\section*{Filling anomaly and half-integer end charge of an inversion-symmetric chain}

A finite insulator has a \emph{filling anomaly} when it cannot be neutral, symmetric and gapped at once. We derive this for a chain with inversion symmetry. The parities of the bulk Bloch states fix the polarisation, and the same parities, together with the numbers of cells and of filled bands, decide whether a sufficiently long, gapped, symmetric chain holds an even or an odd number of electrons per spin species. Comparing that number with the ionic charge gives the fixed charge at an end or at a junction.

\subsection*{Premises and conventions}

The elementary charge is $e>0$. Electron numbers, charges and polarisations are stated per spin species, with half of each ionic core charge assigned to each species. In one dimension the polarisation, a dipole moment per length, has the unit of charge. The notation $X\equiv Y \pmod q$ means that $X-Y$ is an integer multiple of $q$.

\begin{enumerate}
\item The electrons are independent and fill all levels below the Fermi level $\mu$. In an orthonormal basis of localised orbitals, the Hamiltonian has bounded, spin-independent matrix elements of finite range.

\item The bulk has period $a$. Cell $n$ holds $M$ orbitals $|n,\alpha\rangle$ at positions $na+\tau_\alpha$, with $|\tau_\alpha|<a/2$. The position operator is diagonal in this basis, and an ionic charge $ez_\alpha$ sits at each orbital position.

\item The bulk Hamiltonian commutes with the inversions
\begin{equation}
I_c|n,\alpha\rangle=\sum_\beta U_{\beta\alpha}\,|c-n,\beta\rangle ,\qquad c=0,1 .
\label{eq:inv}
\end{equation}
Here $I_0$ inverts about a cell centre and $I_1$ about a cell boundary. The matrix $U$ obeys $U^2=1$ and sends each orbital, up to a sign, to an orbital at $-\tau_\alpha$ with the same ionic charge.

\item The Fermi level lies in a bulk gap, with $\nu$ bands below it. Each cell is neutral: $\sum_\alpha z_\alpha=\nu$.

\item The finite chain consists of $L$ whole cells. Within a fixed distance of its ends, energies and hoppings may be changed and orbitals added or removed, provided inversion about the midpoint remains a symmetry. The ionic charge added at each end is $se$ with integer $s$, so the total ionic charge is $eZ$ with
\begin{equation}
Z=L\nu+2s .
\label{eq:Z}
\end{equation}

\item The finite chain is gapped: there is a $\delta>0$, independent of $L$, such that no level of the chain or of the bulk lies within $\delta$ of $\mu$. Levels elsewhere in the bulk gap are allowed.
\end{enumerate}

\subsection*{Step 1: parities of the Bloch states}

Use a dimensionless wave number $k$ and the Bloch sums $\sum_n e^{ikn}|n,\alpha\rangle$. The Bloch Hamiltonian $H(k)$ is then an $M\times M$ matrix of period $2\pi$. Let $\Pi(k)$ be the projector onto its $\nu$ filled states. Since $I_0$ turns $n$ into $-n$, it turns $k$ into $-k$:
\begin{equation}
UH(k)U=H(-k),\qquad U\,\Pi(k)\,U=\Pi(-k).
\label{eq:sym}
\end{equation}
At $K=0$ and $K=\pi$ the points $K$ and $-K$ are equivalent, so $U$ commutes with $H(K)$. Each filled state there can be chosen even ($U=+1$) or odd ($U=-1$). If $m_K$ of them are odd, the character of inversion on the filled states is
\begin{equation}
\chi_K=\mathrm{tr}\,[\Pi(K)U]=\nu-2m_K .
\label{eq:chi}
\end{equation}
We define the index $\zeta$, equal to 0 or 1, by
\begin{equation}
\zeta\equiv m_0+m_\pi \pmod 2 .
\label{eq:zeta}
\end{equation}

\subsection*{Step 2: Wannier centres and polarisation}

Collect an orthonormal basis of the filled states in the columns of an $M\times\nu$ matrix $u(k)$, so that $\Pi=uu^\dagger$. The gap makes $\Pi(k)$ smooth, so $u$ can be continued smoothly across the Brillouin zone. It returns to its starting value up to a unitary matrix, which is removed by spreading the logarithm of that matrix over the zone. We therefore take $u$ smooth and periodic.

The Wannier functions are localised orbitals that, together with their translates, span the filled bands:
\begin{equation}
w_l(n,\alpha)=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{ikn}u_{\alpha l}(k),\qquad l=1,\dots,\nu .
\end{equation}
Integration by parts shows that multiplying $w_l$ by $n$ replaces $u$ by $iu'$, where the prime means $d/dk$. With $\tau=\mathrm{diag}(\tau_\alpha)$, Parseval's theorem gives the sum of the Wannier centres $\bar x_l$:
\begin{equation}
\sum_l\bar x_l=\frac{a\gamma}{2\pi}+\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\mathrm{tr}\,[\Pi(k)\tau],
\label{eq:centres}
\end{equation}
where the Berry phase $\gamma$ is
\begin{equation}
\gamma=\int_{-\pi}^{\pi}A(k)\,dk,\qquad A=i\,\mathrm{tr}\,(u^\dagger u').
\end{equation}
Premise 3 gives $U\tau U=-\tau$. By Eq.~\eqref{eq:sym} the integrand in Eq.~\eqref{eq:centres} is then odd in $k$, and its integral vanishes. The ionic dipole $\sum_\alpha z_\alpha\tau_\alpha$ also vanishes, because equal charges sit at opposite positions. The polarisation is thus
\begin{equation}
P=\frac{e}{a}\Big(\sum_\alpha z_\alpha\tau_\alpha-\sum_l\bar x_l\Big)=-\frac{e\gamma}{2\pi}.
\label{eq:P}
\end{equation}
Assigning a Wannier function to the neighbouring cell shifts its centre by $a$, so $P$ is defined modulo $e$.

\subsection*{Step 3: inversion quantises the polarisation}

By Eq.~\eqref{eq:sym}, the columns of $Uu(k)$ span the filled states at $-k$. Hence
\begin{equation}
Uu(k)=u(-k)B(k),\qquad \det B(k)=e^{i\varphi(k)},
\end{equation}
with $B$ unitary and $\varphi$ continuous. The constant unitary matrix $U$ leaves $A$ unchanged, so we may evaluate $A$ on the right-hand side:
\begin{equation}
A(k)=-A(-k)+i\,\mathrm{tr}\,(B^\dagger B')=-A(-k)-\varphi'(k).
\end{equation}
Folding the zone onto its positive half gives
\begin{equation}
\gamma=\int_0^\pi[A(k)+A(-k)]\,dk=\varphi(0)-\varphi(\pi).
\end{equation}
At $K=0$ and $\pi$ we have $u(-K)=u(K)$, so $B(K)$ is the matrix of inversion among the filled states. Its determinant is $(-1)^{m_K}$, which means $\varphi(K)\equiv\pi m_K \pmod{2\pi}$. Equations \eqref{eq:zeta} and \eqref{eq:P} now give
\begin{equation}
P\equiv\frac{e}{2}\,\zeta \pmod e .
\label{eq:Pzeta}
\end{equation}

The index can be read in terms of band representations, that is, bands built from symmetric localised orbitals. Inversion $I_0$ sends an orbital of parity $\eta$ centred at $na$ to $\eta$ times the one at $-na$, so its Bloch sum has parities $(\eta,\eta)$ at $K=(0,\pi)$. For an orbital centred at $(n+\tfrac12)a$ the image has label $-n-1$. This adds a factor $e^{-iK}$ and gives $(\eta,-\eta)$. A pair of orbitals exchanged by inversion gives one even and one odd state at each $K$. Thus $\zeta$ counts, modulo 2, the Wannier centres per cell that sit on the cell boundary.

\subsection*{Step 4: a gap makes the density matrix local}

Let $\Pi_{\rm f}$ and $\Pi_{\rm b}$ be the projectors onto the filled states, or density matrices, of the finite chain and of the bulk. Write $\Pi(n,n')$ for the block connecting cells $n$ and $n'$. Each projector is a contour integral of a Green's function,
\begin{equation}
\Pi=\oint\frac{d\omega}{2\pi i}\,G(\omega),\qquad G(\omega)=(\omega-H)^{-1}.
\end{equation}
By premise 6, the contour can enclose the filled levels while staying at least $\delta$ from the spectrum. The Combes--Thomas theorem states that, for a bounded Hamiltonian of finite range, $G$ at such energies decays exponentially with distance. Both projectors therefore obey
\begin{equation}
\|\Pi(n,n')\|\le C\,e^{-|n-n'|/\xi},
\label{eq:decay}
\end{equation}
with $C$ and $\xi$ independent of $L$.

To compare the two, let $R$ restrict a bulk wave function to the unmodified cells of the finite chain. Multiplying out the right-hand side below verifies the identity
\begin{equation}
G_{\rm f}R-RG_{\rm b}=G_{\rm f}\,(H_{\rm f}R-RH_{\rm b})\,G_{\rm b}.
\end{equation}
The bracket vanishes away from the ends, where the two Hamiltonians agree. Each term on the right thus contains one propagation to an end and one back. If $d_n$ is the distance in cells from cell $n$ to the nearer end, the contour integral gives
\begin{equation}
\|\Pi_{\rm f}(n,n')-\Pi_{\rm b}(n,n')\|\le C'\,e^{-(d_n+d_{n'})/\xi},
\label{eq:near}
\end{equation}
with $C'$ also independent of $L$.

\subsection*{Step 5: counting electrons modulo two}

The finite chain has an inversion $I$, so its filled levels divide into $N_+$ even and $N_-$ odd ones. The electron number $N=N_++N_-$ differs from $N_+-N_-$ by $2N_-$. Therefore
\begin{equation}
N\equiv N_+-N_-=\mathrm{Tr}\,(\Pi_{\rm f}I) \pmod 2 .
\label{eq:count}
\end{equation}
For odd $L$ the midpoint is a cell centre, and we label the cells so that $c=0$. For even $L$ it is a cell boundary, and $c=1$.

Each term of this trace connects a cell at distance $r$ from the midpoint with its image, a distance $2r$ away. By Eq.~\eqref{eq:decay}, the terms with $r>L/4$ sum to a quantity of order $e^{-L/2\xi}$, both in the chain and in the bulk. By Eq.~\eqref{eq:near}, the remaining terms differ from their bulk values by a total of the same order. As $L$ grows, the trace therefore approaches
\begin{equation}
\Theta_c=\sum_n\mathrm{tr}\,[\Pi_{\rm b}(n,c-n)U]
=\sum_n\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{ik(2n-c)}\,\mathrm{tr}\,[\Pi(k)U].
\end{equation}
The Poisson summation formula, $\sum_n e^{2ikn}=\pi\sum_l\delta(k-l\pi)$, selects $k=0$ and $k=\pi$ once each per zone. Hence
\begin{equation}
\Theta_c=\tfrac12\,[\chi_0+(-1)^c\chi_\pi],
\end{equation}
and Eq.~\eqref{eq:chi} turns this into
\begin{equation}
\Theta_0=\nu-m_0-m_\pi,\qquad \Theta_1=m_\pi-m_0 .
\label{eq:theta}
\end{equation}
Both $N_+-N_-$ and $\Theta_c$ are integers. Once $L$ is large enough for their difference to be smaller than 1, they are equal.

For odd $L$ we have $L\nu\equiv\nu$ and $\Theta_0\equiv\nu+\zeta$ modulo 2. For even $L$ we have $L\nu\equiv0$ and $\Theta_1\equiv\zeta$. In both cases Eq.~\eqref{eq:count} gives
\begin{equation}
N\equiv L\nu+\zeta \pmod 2 .
\label{eq:N}
\end{equation}
Subtracting this from Eq.~\eqref{eq:Z} yields the filling anomaly:
\begin{equation}
Z-N\equiv\zeta \pmod 2 .
\label{eq:anomaly}
\end{equation}
Under premises 1--6, a sufficiently long chain with $P\equiv e/2$ has an odd value of $Z-N$. Zero is even, so the chain cannot be neutral.

\subsection*{Step 6: the charge at each end}

A bulk cell holds $\mathrm{tr}\,\Pi_{\rm b}(n,n)=\nu$ electrons and is neutral. By Eq.~\eqref{eq:near}, the net charge of an interior cell of the finite chain is at most of order $e\,e^{-2d_n/\xi}$. The total charge $e(Z-N)$ is therefore bound to the ends. Define $Q_{\rm end}$ as the charge of one half of the chain, sharing the central cell equally when $L$ is odd. Inversion makes the two halves equal, so
\begin{equation}
Q_{\rm end}=\frac e2\,(Z-N)\equiv\frac e2\,\zeta\equiv P \pmod e .
\label{eq:end}
\end{equation}
For $\zeta=1$ each end carries $e/2$ modulo $e$ per spin species. The two species together give $e$ modulo $2e$.

The derivation did not require a level inside the bulk gap. A symmetric end potential may move such levels across $\mu$ or out of the gap. Whenever premise 6 holds again, Eq.~\eqref{eq:N} shows that $N$ has changed by an even number. The end charge has then changed by a multiple of $e$, and its fractional part is the same whether or not a midgap state exists.

If premises 1--5 hold and a chain with $\zeta=1$ is kept neutral, premise 6 must fail: the distance from $\mu$ to the nearest level cannot stay finite as $L$ grows. The integer $s$ in premise 5 matters as well. A half-integer $s$ changes $Z$ by an odd number while Eq.~\eqref{eq:N} still holds, so the right-hand side of Eq.~\eqref{eq:anomaly} becomes $\zeta+1$.

\subsection*{Step 7: a junction between two chains}

Join $L_1$ cells of one chain to $L_2$ cells of another, with periodic boundary conditions. This ring has two junctions and no free ends. Assume that inversion exchanges the junctions, that each obeys premise 5 in place of an end, and that premise 6 holds with $\mu$ in the gap common to both bulks.

The inversion now has two fixed points, one in the middle of each segment. By the argument of Step 5, for long segments each fixed point contributes its own bulk trace:
\begin{equation}
N_+-N_-=\Theta^{(1)}+\Theta^{(2)}.
\label{eq:ring}
\end{equation}
Thus $N\equiv L_1\nu_1+\zeta_1+L_2\nu_2+\zeta_2$ modulo 2, while $Z=L_1\nu_1+L_2\nu_2+2s$. The interiors are neutral and the junctions share the net charge equally, so each carries
\begin{equation}
Q_{\rm J}=\frac e2\,(Z-N)\equiv\frac e2\,(\zeta_1+\zeta_2)\equiv P_1-P_2 \pmod e .
\label{eq:junction}
\end{equation}

\subsection*{Illustration: a 7/9 armchair graphene nanoribbon junction}

We use a model with one $\pi$ orbital per carbon atom, zero on-site energy and nearest-neighbour hopping $-t$, with the assumed value $t=2.7$ eV. Each atom has core charge $e$, so $z_\alpha=1/2$. All results below belong to this model.

A ribbon of width $W=7$ or $9$ has $W$ rows of atoms, labelled $j=-(W-1)/2,\dots,(W-1)/2$. A cell contains a left and a right zigzag column, so $M=2W$. In even rows the atoms sit at $\tau=\pm a/6$ and are bonded inside the cell. In odd rows they sit at $\tau=\pm a/3$ and are bonded to the neighbouring cells. In the basis of left and right columns,
\begin{equation}
H(k)=-t\begin{pmatrix}T&D(k)\\ D(k)^\dagger&T\end{pmatrix},\qquad
U=\begin{pmatrix}0&J\\ J&0\end{pmatrix}.
\end{equation}
Here $T$ has unit entries between adjacent rows, and $J$ sends $j$ to $-j$. The diagonal matrix $D$ equals 1 on even rows and $e^{-ik}$ on odd rows.

The eigenvectors of $T$ are standing waves across the ribbon, with
\begin{equation}
\lambda_p=2\cos\frac{p\pi}{W+1},\qquad J=(-1)^{p+1},\qquad p=1,\dots,W .
\end{equation}
The matrix $S=\mathrm{diag}[(-1)^j]$ anticommutes with $T$ and exchanges the waves $p$ and $W+1-p$. Since $D=e^{-ik/2}[\cos(k/2)+iS\sin(k/2)]$, squaring $H$ gives
\begin{equation}
E^2=t^2\,[1+\lambda_p^2\pm2\lambda_p\cos(k/2)].
\end{equation}
Every bond joins the two sublattices of the honeycomb, so the spectrum is symmetric about zero and $\nu=W$. The band edges lie at $\pm\Delta_W$, with $\Delta_W=t\min_p\big||\lambda_p|-1\big|$. The minimum is at $p=3$ for both widths.

\paragraph{Parities.} At $K=0$ and $\pi$, take the right-column amplitudes to be $\sigma=\pm1$ times the left ones. The Hamiltonian reduces to $-t(T+\sigma D)$, and the parity is $\sigma J$.

At $K=0$ the energies are $-t(\lambda_p+\sigma)$. The filled states have $p<2(W+1)/3$ for $\sigma=+1$ and $p<(W+1)/3$ for $\sigma=-1$. For $W=7$ the odd ones are $p=2,4$ with $\sigma=+1$ and $p=1$ with $\sigma=-1$. For $W=9$ they are $p=2,4,6$ with $\sigma=+1$ and $p=1,3$ with $\sigma=-1$.

At $K=\pi$ we have $D=S$. Each pair $(p,W+1-p)$ shares one value of $J$ and gives one filled state for each $\sigma$, so it contributes one odd state. The unpaired wave $p=(W+1)/2$ has $\lambda_p=0$ and is filled for $\sigma=S$. It has $S=J=-1$ for $W=7$ and $S=J=+1$ for $W=9$, so it is even in both cases. Hence $m_\pi=(W-1)/2$, and Eqs.~\eqref{eq:Pzeta} and \eqref{eq:theta} give:

\begin{center}
\begin{tabular}{cccccc}
$W$ & gap $2\Delta_W$ (eV) & $m_0$ & $m_\pi$ & $\Theta_1$ & $P$ modulo $e$\\ \hline
7 & 1.27 & 3 & 3 & $0$ & $0$\\
9 & 0.948 & 5 & 4 & $-1$ & $e/2$
\end{tabular}
\end{center}

\paragraph{The junction.} Join whole cells of the two ribbons on a common axis, so that the four odd rows bond across each junction. Take a ring with 8 cells of each width, for which $Z=128$, and set $\mu=\Delta_9/2=0.237$ eV. Both fixed points are cell boundaries. Equations \eqref{eq:ring} and \eqref{eq:junction} predict $N_+-N_-=-1$ and $Q_{\rm J}\equiv e/2$ modulo $e$.

Diagonalising the ring in its even and odd sectors gives two levels inside the common gap, at $\pm32.5$ meV. Both lie below $\mu$ and are filled. Neutrality would require $\mu$ to lie between them.

Now add an assumed on-site energy $V=5$ eV to the four atoms of the narrow ribbon that bond across each junction. The highest filled level is then at $-0.644$ eV and the lowest empty level at $0.521$ eV. Both lie outside the common gap, whose edges are at $\pm0.474$ eV, so no midgap state remains. The level counts for the two cases are:

\begin{center}
\begin{tabular}{ccccccc}
$V$ (eV) & levels in gap & $N_+$ & $N_-$ & $N$ & $Z-N$ & $Q_{\rm J}$\\ \hline
0 & 2 & 64 & 65 & 129 & $-1$ & $-e/2$\\
5 & 0 & 63 & 64 & 127 & $+1$ & $+e/2$
\end{tabular}
\end{center}

In both cases $N_+-N_-=-1$ and $Z-N$ is odd. The potential removes the midgap states and changes the charge of each junction by $e$, leaving it at $e/2$ modulo $e$ per spin species. With both species counted, each junction carries $-e$ without the potential and $+e$ with it.

Compared with the highest level below the common gap, which stays below $-\Delta_9$, the two junction levels move up through $\mu$ and out of the gap as $V$ grows from zero to 5 eV. The figure shows this for the ring with 8 cells of each width and $t=2.7$ eV. One of the two levels is even and the other odd, so once both have crossed $\mu$, $N$ has dropped by 2 and $N_+-N_-$ is again $-1$.

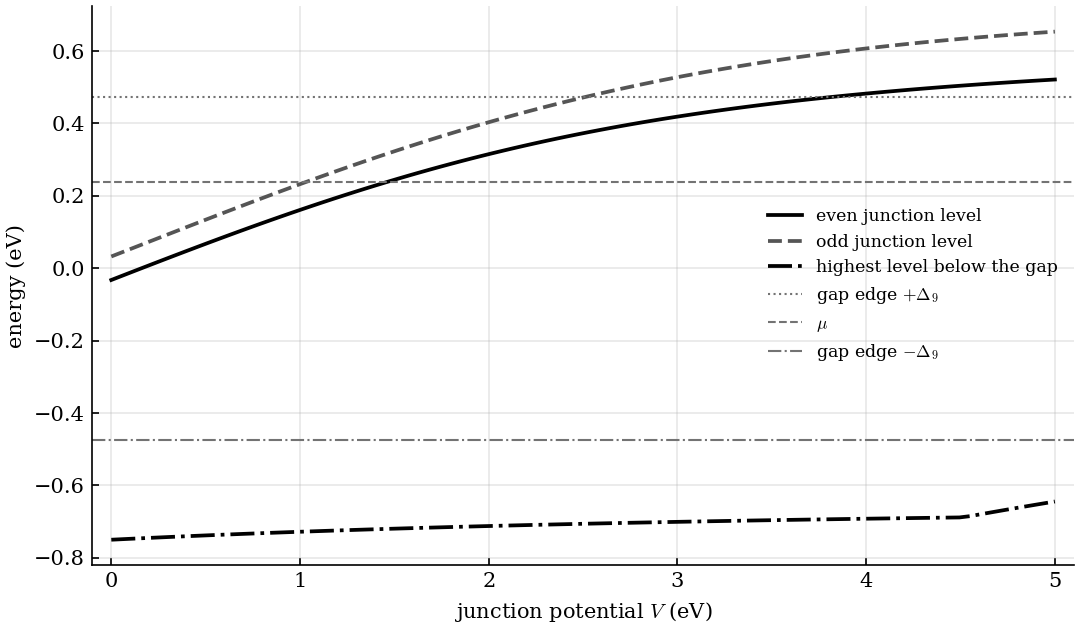

